# Error of the differential-reactor approximation

A differential reactor is evaluated as if the gas had one composition from inlet to outlet. The measured consumption rate is divided by a single reference concentration raised to the reaction order $n$, and the quotient is reported as the rate constant. For plug flow at conversion $X$ and order $n>0$, the result is too low:

- with the inlet concentration as reference, by the fraction $nX/2$ to leading order in $X$;
- with the mean of inlet and outlet concentrations, by the fraction $n(n+1)X^2/24$ to leading order in $X$.

Both fractions are relative to the true rate constant $k$. This page derives them twice, first by integrating over conversion, then by expanding the concentration in time.

## Reactor model and definitions

Gas flows at constant velocity $u$ through a hot channel of length $L$. The precursor concentration $C$ is uniform over each cross-section, and the film grows on walls with area $a_v$ per unit gas volume. The surface consumes precursor at the rate $k_sC^n$ per unit area. In steady state, the balance on a thin slice of the channel is

$$u\,\frac{dC}{dz}=-a_vk_sC^n .$$

With the travel time $t=z/u$ and $k=a_vk_s$ this becomes

$$\frac{dC}{dt}=-kC^n,\qquad 0\le t\le\tau=\frac{L}{u}. \tag{1}$$

The inlet concentration is $C_0$ and the outlet concentration is $C_1=C_0(1-X)$. The experiment yields the mean consumption rate per unit gas volume,

$$\bar r=\frac{C_0-C_1}{\tau}=\frac{C_0X}{\tau}.$$

Two estimates of $k$ follow from it:

$$k_{\rm in}=\frac{\bar r}{C_0^{\,n}},\qquad k_{\rm mean}=\frac{\bar r}{\left[(C_0+C_1)/2\right]^n}=\frac{\bar r}{C_0^{\,n}(1-X/2)^n}. \tag{2}$$

## Derivation A: integrate over conversion

**Step 1: separate the balance.** Let $x=1-C/C_0$ be the local conversion, which runs from 0 to $X$. Equation (1) becomes

$$\frac{dx}{dt}=kC_0^{\,n-1}(1-x)^n .$$

Separating the variables and integrating over the channel gives

$$kC_0^{\,n-1}\tau=I,\qquad I=\int_0^X f(x)\,dx,\qquad f(x)=(1-x)^{-n}. \tag{3}$$

**Step 2: write the estimates in the same form.** Inserting $\bar r=C_0X/\tau$ into (2) gives

$$k_{\rm in}C_0^{\,n-1}\tau=X\,f(0),\qquad k_{\rm mean}C_0^{\,n-1}\tau=X\,f(X/2).$$

Each estimate therefore replaces the area under $f$ by a rectangle of width $X$. The inlet estimate takes the height at the left end, and the mean estimate takes it at the midpoint.

**Step 3: inlet estimate.** Near $x=0$, $f(x)=1+nx+O(x^2)$. Integration gives $I=X+nX^2/2+O(X^3)$, so

$$\frac{k_{\rm in}}{k}=\frac{X}{I}=1-\frac{nX}{2}+O(X^2). \tag{4}$$

**Step 4: mean estimate.** Expand $f$ about the midpoint $m=X/2$, with $s=x-m$:

$$f(m+s)=f(m)+f'(m)s+\tfrac12f''(m)s^2+\tfrac16f'''(m)s^3+O(s^4).$$

The odd powers integrate to zero between $-X/2$ and $X/2$, and $\int s^2ds=X^3/12$. Hence

$$I=Xf(m)+\frac{X^3}{24}f''(m)+O(X^5).$$

Differentiating $f$ twice gives $f''(x)=n(n+1)(1-x)^{-n-2}$, so that

$$\frac{k}{k_{\rm mean}}=\frac{I}{Xf(m)}=1+\frac{n(n+1)}{24}\,\frac{X^2}{(1-X/2)^2}+O(X^4).$$

The factor $(1-X/2)^{-2}$ is $1+O(X)$. Taking the reciprocal gives

$$\frac{k_{\rm mean}}{k}=1-\frac{n(n+1)X^2}{24}+O(X^3). \tag{5}$$

**Sign of the errors.** For $n>0$ and $0<X<1$, $f$ increases and is strictly convex. It lies above its tangent at the midpoint except at the point of contact, so $I>Xf(X/2)$. Since also $f(X/2)>f(0)$,

$$k_{\rm in}<k_{\rm mean}<k .$$

This ordering does not rely on small $X$.

## Derivation B: expand the concentration in time

This route leaves (1) as a differential equation and follows a gas parcel before and after the middle of its passage.

**Step 1: scale about the middle.** Let $C_c$ be the concentration at $t=\tau/2$. Define

$$y=\frac{C}{C_c},\qquad \sigma=kC_c^{\,n-1}\left(t-\frac{\tau}{2}\right),\qquad a=\frac{kC_c^{\,n-1}\tau}{2}.$$

Then $dy/d\sigma=-y^n$ with $y(0)=1$. The inlet lies at $\sigma=-a$ and the outlet at $\sigma=+a$.

**Step 2: obtain the derivatives from the rate law.** Repeated differentiation gives

$$y'=-y^n,\qquad y''=n\,y^{2n-1},\qquad y'''=-n(2n-1)\,y^{3n-2}.$$

At $\sigma=0$ these equal $-1$, $n$ and $-n(2n-1)$. The end values are therefore

$$y(\mp a)=1\pm a+\frac{n a^2}{2}\pm\frac{n(2n-1)a^3}{6}+O(a^4),$$

where the upper signs belong to the inlet.

**Step 3: form the difference and the mean.** Even powers cancel in the difference and odd powers cancel in the mean:

$$D=y(-a)-y(a)=2a+\frac{n(2n-1)a^3}{3}+O(a^5),$$

$$M=\frac{y(-a)+y(a)}{2}=1+\frac{n a^2}{2}+O(a^4).$$

**Step 4: express both estimates.** For a reference concentration $C_cy_{\rm ref}$, the estimate is $C_cD/(\tau C_c^{\,n}y_{\rm ref}^{\,n})$. Substituting $\tau=2a/(kC_c^{\,n-1})$ gives

$$\frac{k_{\rm est}}{k}=\frac{D}{2a\,y_{\rm ref}^{\,n}}. \tag{6}$$

The conversion is $X=D/y(-a)=2a+O(a^2)$, hence $a=X/2+O(X^2)$.

**Step 5: inlet estimate.** Here $y_{\rm ref}=y(-a)=1+a+O(a^2)$, while $D/(2a)=1+O(a^2)$. Equation (6) gives

$$\frac{k_{\rm in}}{k}=1-na+O(a^2)=1-\frac{nX}{2}+O(X^2),$$

in agreement with (4).

**Step 6: mean estimate.** Here $y_{\rm ref}=M$, and

$$\frac{k_{\rm mean}}{k}=\left[1+\frac{n(2n-1)a^2}{6}\right]\left[1-\frac{n^2a^2}{2}\right]+O(a^4)=1-\frac{n(n+1)a^2}{6}+O(a^4).$$

With $a^2=X^2/4+O(X^3)$ this becomes

$$\frac{k_{\rm mean}}{k}=1-\frac{n(n+1)X^2}{24}+O(X^3),$$

in agreement with (5).

The two brackets separate two effects. The first compares the average slope of $C(t)$ with the slope at the middle. The second arises because the mean of the end concentrations differs from the concentration at the middle. For $n=1$ the first contributes $+a^2/6$ and the second $-a^2/2$, which leaves $-a^2/3=-X^2/12$.

## First-order silane deposition

Consider a model reactor that deposits silicon from SiH$_4$ with $n=1$, at a conversion of 10 %. The residence time is assumed to be 0.5 s, and the wall area per gas volume is assumed to be 200 m$^{-1}$. For first order, (3) gives

$$k\tau=\theta,\qquad \theta=-\ln(1-X),$$

and the two estimates are

$$k_{\rm in}=\frac{X}{\tau},\qquad k_{\rm mean}=\frac{X}{\tau(1-X/2)}.$$

Dividing $k$ by $a_v$ gives the surface rate constant $k_s$, which is a velocity for $n=1$.

| Evaluation | $k$ (s$^{-1}$) | $k_s$ (mm/s) | Low by (%) | Leading order (%) |
|---|---|---|---|---|
| Integrated balance | 0.21072 | 1.0536 | 0 | 0 |
| Inlet concentration | 0.20000 | 1.0000 | 5.09 | 5.00 |
| Mean concentration | 0.21053 | 1.0526 | 0.0924 | 0.0833 |

The percentage errors depend on $X$ and $n$ alone. The assumed residence time and wall area set the rate constants, not their relative errors.

### Effect on the activation energy

Suppose that $k$ follows an Arrhenius law and that $\tau$ is the same at every temperature. Since $X=1-e^{-\theta}$, the estimates can be written as

$$k_{\rm in}=\frac{1-e^{-\theta}}{\tau},\qquad k_{\rm mean}=\frac{2}{\tau}\tanh\frac{\theta}{2}.$$

Their logarithmic slopes are

$$\frac{d\ln k_{\rm in}}{d\ln k}=\frac{\theta}{e^\theta-1},\qquad \frac{d\ln k_{\rm mean}}{d\ln k}=\frac{\theta}{\sinh\theta}.$$

The local apparent activation energy is the true one multiplied by the corresponding slope. At 10 % conversion it is low by 5.18 % with the inlet concentration and by 0.185 % with the mean.

### Conversion allowed by an error limit

Both slopes are below 1 for $\theta>0$, so $k_{\rm in}/k$ and $k_{\rm mean}/k$ fall steadily as conversion rises. An error limit therefore sets one largest conversion for each estimate. For a limit of 1 %, the first-order expressions without series truncation give $X=$ 1.99 % for the inlet concentration and $X=$ 29.4 % for the mean.

At small conversion the error of the mean estimate lies far below that of the inlet estimate, but on logarithmic axes it climbs twice as steeply. The plot shows both first-order errors against $X$, together with their leading-order forms and the limit of 1 %. At high conversion the leading-order forms fall clearly below the full errors.

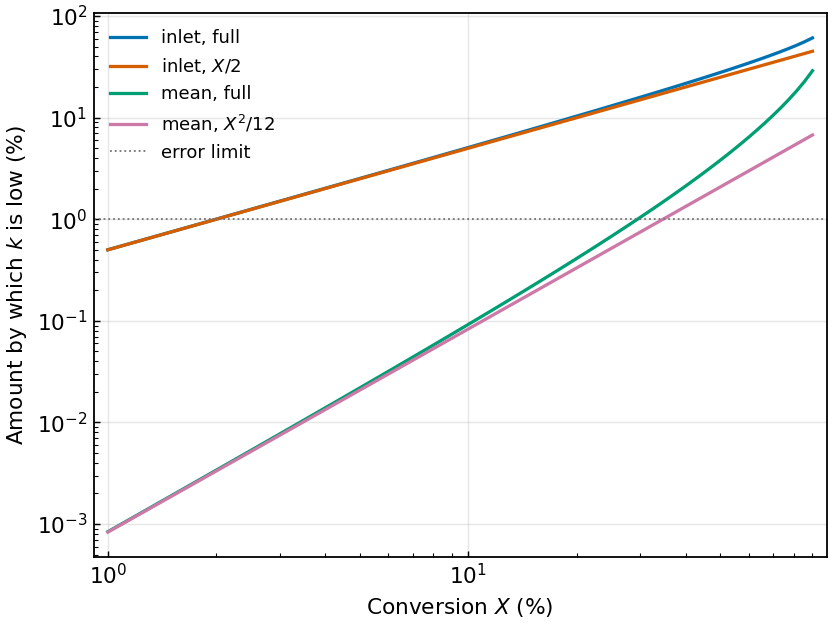

## What each route assumes

**Both routes** start from (1) and share its premises:

- steady plug flow, with no axial diffusion and no concentration difference between gas and wall;
- one irreversible power law, with the same $k$ and $n$ throughout the channel;
- constant gas velocity;
- a fixed order $n$ and small $X$ for the leading-order formulas.

**Derivation A** also uses the fact that the rate depends on conversion alone, which allows the variables to be separated. It needs $X<1$, so that $f$ is smooth over the whole interval. The expansion is in conversion, and the concentration profile $C(t)$ is never needed. Convexity supplies the sign of the error beyond leading order.

**Derivation B** needs neither separation nor an integral. It assumes that $C(t)$ is positive and smooth around the middle of the passage, so that the rate law can be differentiated repeatedly. The expansion is in $a$, half the residence time in scaled units, and is converted to $X$ at the end. As written, it gives the sign for small $X$.

**The constant-velocity premise** can be tested for silane. The reaction SiH$_4$ → Si + 2H$_2$ adds one gas molecule for each silane molecule consumed. Let $w$ be the inlet mole fraction of silane, $u_0$ the inlet velocity and $\tau=L/u_0$. At uniform temperature and pressure the velocity is $u_0(1+wx)$ and the concentration is $C_0(1-x)/(1+wx)$. The first-order balance then gives

$$k\tau=\int_0^X\frac{1+wx}{1-x}\,dx=(1+w)\theta-wX .$$

Relative to the constant-velocity value $\theta$, the true $k\tau$ is larger by the fraction

$$w\left(1-\frac{X}{\theta}\right)=\frac{wX}{2}+O(X^2).$$

To leading order, this equals the mean-concentration error $X^2/12$ when $w=X/6$. At 10 % conversion that is a silane mole fraction of 1.67 %. For the expansion correction to stay below the mean-concentration error in this estimate, the feed must be more dilute than that.